# Logarithmic divergence of second order in the fully spin-polarised electron gas

**Statement.** Let the uniform gas have all spins parallel, density $n$ and Fermi wavevector $k_F$. If wavevector transfers below $q_c$ are left out, the direct second-order energy per electron is, in hartree,

$$\varepsilon_{2d}(q_c)=A\ln\frac{q_c}{k_F}+B+o(1),\qquad A=\frac{1-\ln2}{\pi^2},\tag{1}$$

as $q_c/k_F\to0$, with $B$ a finite constant. Summing the ring terms replaces the arbitrary cutoff by $q_c\propto k_F\sqrt{r_s}$, so the energy contains $\tfrac A2\ln r_s$. Second-order exchange is finite. The unpolarised gas has twice the logarithmic coefficient and the same second-order exchange.

## 1. Premises and conventions

- Hartree atomic units are used. A neutralising background removes the $q=0$ Coulomb component, and $v(q)=4\pi/q^2$ otherwise.
- One spin channel is filled, so $n=k_F^3/(6\pi^2)$. With $n=3/(4\pi r_s^3)$ this gives $k_F=(9\pi/2)^{1/3}/r_s$.
- The density is held fixed while the interaction is switched on (the Görling-Levy expansion). The zeroth order is the Kohn-Sham determinant.

The Kohn-Sham potential of a uniform density is constant, so the orbitals are plane waves with energies $k^2/2$ up to a common shift. Single excitations do not contribute: the exchange operator and the local potentials are translation invariant and cannot connect two different plane waves. Double excitations remain:

$$E^{(2)}=-\frac14\sum_{ijab}\frac{|\langle ij|ab\rangle-\langle ij|ba\rangle|^2}{\Delta},\qquad \Delta=\tfrac12(a^2+b^2-i^2-j^2).$$

Here $i,j$ are occupied and $a,b$ empty. Expanding the square, and exchanging $a$ and $b$ where needed, gives

$$E^{(2)}=-\frac12\sum\frac{\langle ij|ab\rangle^2}{\Delta}+\frac12\sum\frac{\langle ij|ab\rangle\langle ij|ba\rangle}{\Delta}.\tag{2}$$

The first sum is the direct term, the second is second-order exchange. From here on wavevectors are in units of $k_F$ and excitation energies in units of $k_F^2$. In both terms all powers of $k_F$ cancel per electron, and the common prefactor is

$$\frac12\,\frac{(4\pi)^2\,6\pi^2}{(2\pi)^9}=\frac{3}{32\pi^5}.$$

## 2. The direct term at small $q$

In the direct term one electron goes from $\mathbf k$ to $\mathbf k+\mathbf q$ and the other takes up $-\mathbf q$. Let $D_q(\omega)\,d\omega$ be the volume of initial states $\mathbf k$ inside the Fermi sphere, with $\mathbf k+\mathbf q$ outside, whose excitation energy $\omega=\mathbf k\cdot\mathbf q+q^2/2$ lies in $d\omega$. Inversion symmetry gives the second electron the same distribution, hence

$$\varepsilon_{2d}(q_c)=-\frac{3}{8\pi^4}\int_{q_c}^\infty\frac{dq}{q^2}S(q),\qquad S(q)=\iint\frac{D_q(\omega)D_q(\omega')}{\omega+\omega'}\,d\omega\,d\omega'.\tag{3}$$

To find $D_q$, slice the sphere at $k_z=\omega/q-q/2$ along $\mathbf q$. The allowed area is $\pi(1-k_z^2)$ less the part for which $\mathbf k+\mathbf q$ is still inside. For $q<2$,

$$D_q(\omega)=\begin{cases}2\pi\omega/q,&0<\omega<q-q^2/2,\\ (\pi/q)\left[1-(\omega/q-q/2)^2\right],&q-q^2/2<\omega<q+q^2/2.\end{cases}\tag{4}$$

In the second range $k_z+q>1$, so there too $D_q\le2\pi\omega/q$.

Put $\omega=qx$ and $\omega'=qy$. The density in $x$ is $2\pi qx$ up to $x=1-q/2$. The remaining strip has width $q$, and the density there is at most $2\pi qx$. Therefore

$$S(q)=4\pi^2q\,[C+O(q)],\qquad C=\int_0^1\!\!\int_0^1\frac{xy}{x+y}\,dx\,dy.$$

The $y$ integral is $x-x^2\ln(1+1/x)$. Integrating its second part by parts,

$$\int_0^1x^2\ln\!\left(1+\frac1x\right)dx=\frac{\ln2}{3}+\frac13\int_0^1\frac{x^2}{1+x}\,dx=\frac{2\ln2}{3}-\frac16,$$

so $C=\tfrac12+\tfrac16-\tfrac23\ln2=\tfrac23(1-\ln2)$.

The leading part of (3) near $q=0$ is

$$-\frac{3}{8\pi^4}\,4\pi^2\,C\int_{q_c}\frac{dq}{q}=-\frac{1-\ln2}{\pi^2}\int_{q_c}\frac{dq}{q}.$$

This is the logarithm in (1). The $O(q)$ correction leaves a convergent integral at $q=0$. Section 3 shows that $S$ is bounded, so the integral also converges at large $q$, and $B$ is finite.

**Spin factor.** With two equally filled channels of the same $k_F$, the direct term has four spin pairs and the density doubles, so the energy per electron doubles: $2(1-\ln2)/\pi^2$ multiplies $\ln(q_c/k_F)$. Exchange requires parallel spins, so it has two pairs and is unchanged per electron.

## 3. Ring summation fixes the cutoff

The ring approximation takes $\chi_\lambda=\chi_0/(1-\lambda v\chi_0)$ for the density response at coupling $\lambda$. The adiabatic connection at fixed density, with the fluctuation-dissipation theorem, gives

$$\frac{E_{\rm ring}}{V}=-\frac12\int_0^1\!d\lambda\int\!\frac{d^3q}{(2\pi)^3}\int_{-\infty}^{\infty}\!\frac{d\omega}{2\pi}\,v(\chi_\lambda-\chi_0)=\frac12\int\!\frac{d^3q}{(2\pi)^3}\int_{-\infty}^{\infty}\!\frac{d\omega}{2\pi}\left[\ln(1-v\chi_0)+v\chi_0\right],$$

with $\chi_0$ taken at imaginary frequency $i\omega$. In scaled variables with $\omega=qt$,

$$-v\chi_0=\frac{\beta R_q(t)}{q^2},\qquad \beta=\frac{2}{\pi k_F},\qquad R_q(t)=\frac1{4\pi}\int D_q(\omega')\frac{2\omega'}{\omega'^2+q^2t^2}\,d\omega'.$$

Here $k_F$ in $\beta$ is in inverse bohr, and $\sqrt\beta\,k_F$ is the Thomas-Fermi wavevector of the polarised gas. Collecting factors,

$$\varepsilon_{\rm ring}=\frac{3k_F^2}{4\pi}\int_0^\infty\!q^3dq\int_{-\infty}^{\infty}\!dt\left[\ln\!\left(1+\frac{\beta R_q}{q^2}\right)-\frac{\beta R_q}{q^2}\right].\tag{5}$$

**The second-order term is the direct term.** Since

$$\int_{-\infty}^{\infty}\frac{dt}{(\omega^2+q^2t^2)(\omega'^2+q^2t^2)}=\frac{\pi}{q\,\omega\omega'(\omega+\omega')},$$

one has $\int R_q^2\,dt=S(q)/(4\pi q)$. The term $-\tfrac12(\beta R_q/q^2)^2$ in (5) then reproduces (3).

**Bounds.** For $q\le2$, $D_q\le2\pi\omega/q$ gives $R_q(t)\le1+q/2\le2$. For $q>2$ every initial state can be excited, and
$$R_q(t)\le\frac12\int_{-1}^1\frac{1-k_z^2}{q(k_z+q/2)}\,dk_z\le\frac14\int_{-1}^1(1-k_z)\,dk_z=\frac12.$$
The sum rule $\int\omega D_q\,d\omega=2\pi q^2/3$ gives $R_q(t)\le1/(3t^2)$ as well. Finally, $1/(\omega+\omega')\le1/\omega$ gives $S(q)\le\frac{4\pi}{3}\,2\pi R_q(0)$, the bound on $S$ used in Section 2.

**High-density limit.** Set $q=\sqrt\beta\,z$ and $q_c=\sqrt\beta\,z_c\,$ (in units of $k_F$). Because $k_F^2\beta^2=4/\pi^2$,

$$\varepsilon_{\rm ring}-\varepsilon_{2d}(q_c)=\frac{3}{\pi^3}\int_{-\infty}^{\infty}\!dt\int_0^\infty\!z^3dz\left[\ln\!\left(1+\frac{R_q}{z^2}\right)-\frac{R_q}{z^2}+\Theta(z-z_c)\frac{R_q^2}{2z^4}\right].$$

For $z<z_c$ the integrand is at most $zR_q$ in magnitude, for $z>z_c$ at most $R_q^3/(3z^3)$. The bounds on $R_q$ make both integrable uniformly in $\beta$. By dominated convergence $R_q$ may be replaced, as $\beta\to0$, by its limit

$$R(t)=\int_0^1\frac{x^2}{x^2+t^2}\,dx=1-t\arctan\frac1t.$$

With $y=z^2$, the integral of the first two terms up to $y=Y$ is

$$\frac12\left[\frac{Y^2}{2}\ln\!\left(1+\frac RY\right)-\frac{RY}{2}-\frac{R^2}{2}\ln\frac{Y+R}{R}\right]\to\frac{R^2}{4}\left[\ln\frac RY-\frac12\right]$$

for large $Y$. The step-function term adds $\tfrac14R^2\ln(Y/z_c^2)$, and $Y$ cancels:

$$\varepsilon_{\rm ring}-\varepsilon_{2d}(q_c)\to\frac{3}{4\pi^3}\int_{-\infty}^{\infty}R^2\left[\ln\frac{R}{z_c^2}-\frac12\right]dt.\tag{6}$$

The right side vanishes for

$$\frac{q_c}{k_F}=\sqrt\beta\,\exp\!\left[\frac12\langle\ln R\rangle-\frac14\right],\qquad \langle\ln R\rangle=\frac{\int R^2\ln R\,dt}{\int R^2\,dt}.\tag{7}$$

Substituting $t=\cot\theta$ and integrating numerically gives $\langle\ln R\rangle=$ −0.5507. Since $\beta\propto1/k_F\propto r_s$, the cutoff obeys $q_c\propto k_F\sqrt{r_s}$. Equation (1) then yields

$$\varepsilon_{\rm ring}=\frac{1-\ln2}{2\pi^2}\ln r_s+\text{const}+o(1).\tag{8}$$

The coefficient is 0.0155 hartree. For the unpolarised gas $\chi_0$ at given $k_F$ doubles, which keeps $q_c\propto k_F\sqrt{r_s}$, and the coefficient is 0.0311 hartree.

The contribution to the energy per electron per unit of $\ln q$ is plotted against $z=q/(\sqrt\beta\,k_F)$ for the polarised gas in the limit $\beta\to0$. In second order it stays at $-A=$ −0.0311 hartree however small $z$ is, which gives the logarithmic divergence, whereas the ring sum approaches this value at large $z$ and goes to zero at small $z$. The cutoff (7), at $z_c=$ 0.591, lies in the crossover between the two regimes.

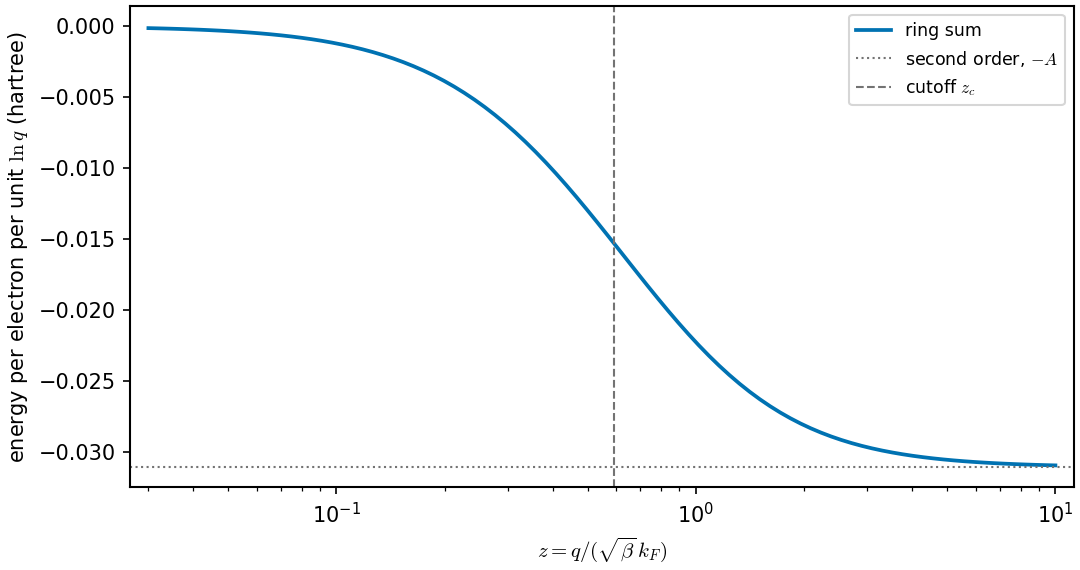

## 4. Second-order exchange is finite

In the second term of (2) put $\mathbf u=\mathbf i-\mathbf a$ and $\mathbf w=\mathbf j-\mathbf a$. Momentum conservation gives $\mathbf b=\mathbf a+\mathbf u+\mathbf w$, so $\Delta=\mathbf u\cdot\mathbf w$, and the two Coulomb factors are $v(u)$ and $v(w)$. With occupations $n_i$ etc.,

$$\varepsilon_{2x}=\frac{3}{32\pi^5}J,\qquad J=\int\frac{n_in_j(1-n_a)(1-n_b)}{u^2w^2\,\mathbf u\cdot\mathbf w}\,d^3a\,d^3u\,d^3w.$$

Replace $u^2w^2$ by $(u^2+\kappa^2)(w^2+\kappa^2)$. The integrand is positive and grows as $\kappa\to0$, so by monotone convergence $J$ is the limit of the regulated integral. Cut out $|\mathbf u\cdot\mathbf w|<\delta$, expand the occupations, and let $\delta\to0$ (principal values):

- The term $n_in_jn_an_b$ vanishes: swapping $(i,j)$ with $(a,b)$ reverses the sign of $\mathbf u\cdot\mathbf w$ alone.
- The terms with $n_a$ and $n_b$ are equal by the swap of $a$ and $b$.

Hence $J=J_2-2J_3$, where $J_2$ contains $n_in_j$ and $J_3$ contains $n_in_jn_a$.

**The pair term.** Let $K=|\mathbf i-\mathbf j|$ and let $\mathbf s$ be $\mathbf a$ measured from the midpoint of $\mathbf i$ and $\mathbf j$, so $\mathbf u\cdot\mathbf w=s^2-K^2/4$. The angular integral leaves

$$F_\kappa(K)=\frac{2\pi}{K}\,\mathrm P\!\!\int_0^\infty\frac{s\,ds}{(s^2-K^2/4)(s^2+K^2/4+\kappa^2)}\ln\frac{(s+K/2)^2+\kappa^2}{(s-K/2)^2+\kappa^2}.$$

The logarithm is twice the real part of $\ln\frac{s+K/2+i\kappa}{s-K/2+i\kappa}$, which is analytic in the upper half-plane. Extending the even integrand to the whole line and closing the contour upwards, with half residues at $s=\pm K/2$ and a full one at $s=i\sqrt{K^2/4+\kappa^2}$, gives

$$F_\kappa(K)=\frac{4\pi^2}{K(K^2+2\kappa^2)}\left[\arctan\frac K\kappa-\arctan\frac{K}{2\kappa}\right].$$

This is positive and has the form $\kappa^{-3}F_1(K/\kappa)$, so as $\kappa\to0$ it acts as a delta function of weight

$$\int F_1\,d^3K=16\pi^3\int_0^\infty\frac{K[\arctan K-\arctan(K/2)]}{K^2+2}\,dK=4\pi^4\ln2.$$

The last step writes the bracket as $\int_{1/2}^1K\,d\tau/(1+\tau^2K^2)$, integrates over $K$, and is left with $\frac\pi2\int_{1/2}^1\frac{d\tau}{\tau(1+\sqrt2\,\tau)}=\frac\pi4\ln2$. Multiplying by the Fermi-sphere volume, $J_2=\frac{16}{3}\pi^5\ln2$.

**The triple term.** Fix $\mathbf a$ inside the sphere and use polar coordinates for $\mathbf u$ and $\mathbf w$ about it. As $\kappa\to0$ each radial integral gives $\ln\rho$ plus a constant, where $\rho(\mu)$ is the distance from $\mathbf a$ to the surface and $\mu$ the cosine of the angle to $\mathbf a$. The kernel $1/(\hat{\mathbf u}\cdot\hat{\mathbf w})$ is odd in each direction, so the odd part of $\ln\rho$ alone counts. Since $\rho(\mu)\rho(-\mu)=1-a^2$, this odd part is $-\operatorname{arsinh}(c\mu)$ with $c=a/\sqrt{1-a^2}$. The principal-value integral over relative azimuth is $2\pi\,\mathrm{sgn}(\mu\nu)/\sqrt{\mu^2+\nu^2-1}$ if $\mu^2+\nu^2>1$ and zero otherwise. Thus

$$J_3=64\pi^3\int_0^1a^2M\,da,\qquad M=\iint_{\mu,\nu\in(0,1),\ \mu^2+\nu^2>1}\frac{\operatorname{arsinh}(c\mu)\operatorname{arsinh}(c\nu)}{\sqrt{\mu^2+\nu^2-1}}\,d\mu\,d\nu.$$

Differentiating with respect to $c$ makes one integral elementary:

$$\int_{\sqrt{1-\nu^2}}^1\frac{\mu\,d\mu}{\sqrt{1+c^2\mu^2}\sqrt{\mu^2+\nu^2-1}}=\frac{\operatorname{artanh}(a\nu)}{c},\qquad \frac{dM}{dc}=\frac2c\int_0^1\operatorname{arsinh}(c\nu)\operatorname{artanh}(a\nu)\,d\nu.$$

Integrate by parts in $a$, using $dc/c=da/[a(1-a^2)]$ and $y=a\nu$:

$$\int_0^1a^2M\,da=\frac23\,\mathcal Y,\quad \mathcal Y=\int_0^1\!\left[\frac1{a^2}+\frac1{1+a}\right]Q(a)\,da,\quad Q(a)=\int_0^a\operatorname{arsinh}\frac{y}{\sqrt{1-a^2}}\operatorname{artanh}y\,dy.$$

A second integration by parts, with $r=\sqrt{2-a^2}$, leaves a single integral:

$$\mathcal Y=\int_0^1\!\left[\frac1a-1-\ln\frac{1+a}2\right]\!\left\{\operatorname{artanh}^2a+\frac{a\,[2\operatorname{artanh}a-r\operatorname{artanh}(ar)]}{1-a^2}\right\}da.\tag{9}$$

The braces are $Q'(a)$: the first term comes from the upper limit, the second from $\int_0^a y\operatorname{artanh}y\,(1-a^2+y^2)^{-1/2}dy$. The integral (9) converges, since its integrand vanishes at $a=0$ and grows no faster than a squared logarithm at $a=1$. So $J$ is finite, and

$$\varepsilon_{2x}=\frac{3}{32\pi^5}\left(J_2-\frac{256\pi^3}{3}\mathcal Y\right)=\frac{\ln2}2-\frac{8\mathcal Y}{\pi^2}.\tag{10}$$

Quadrature of (9) gives $\varepsilon_{2x}=$ 0.0241792 hartree. The closed form of the second-order exchange integral is the theorem of Onsager, Mittag and Stephen,

$$\varepsilon_{2x}=\frac{\ln2}6-\frac{3\zeta(3)}{4\pi^2},\tag{11}$$

whose value is 0.0241792 hartree. It carries no logarithm and does not depend on $r_s$.

## 5. Numerical illustration

Take a fully spin-polarised model gas with $r_s=$ 0.05 bohr.

| Quantity | Value |
|---|---|
| $k_F$ | 48.4 bohr⁻¹ |
| $q_c/k_F$ from (7) | 0.0679 |
| $A\ln(q_c/k_F)$ | −0.0836 hartree |
| $\varepsilon_{2x}$ | 0.0242 hartree |

Now reduce $r_s$ by a factor of 10, to 0.00500 bohr. The ratio $q_c/k_F$ falls to 0.0215. The constants $B$ and $\varepsilon_{2x}$ cancel in the difference between the two densities, and the logarithmic term changes by

$$\Delta\varepsilon=-\frac{1-\ln2}{2\pi^2}\ln(\text{reduction factor}),$$

which is −0.0358 hartree, or −0.974 eV, per electron. For an unpolarised gas and the same reduction factor the change is −0.0716 hartree.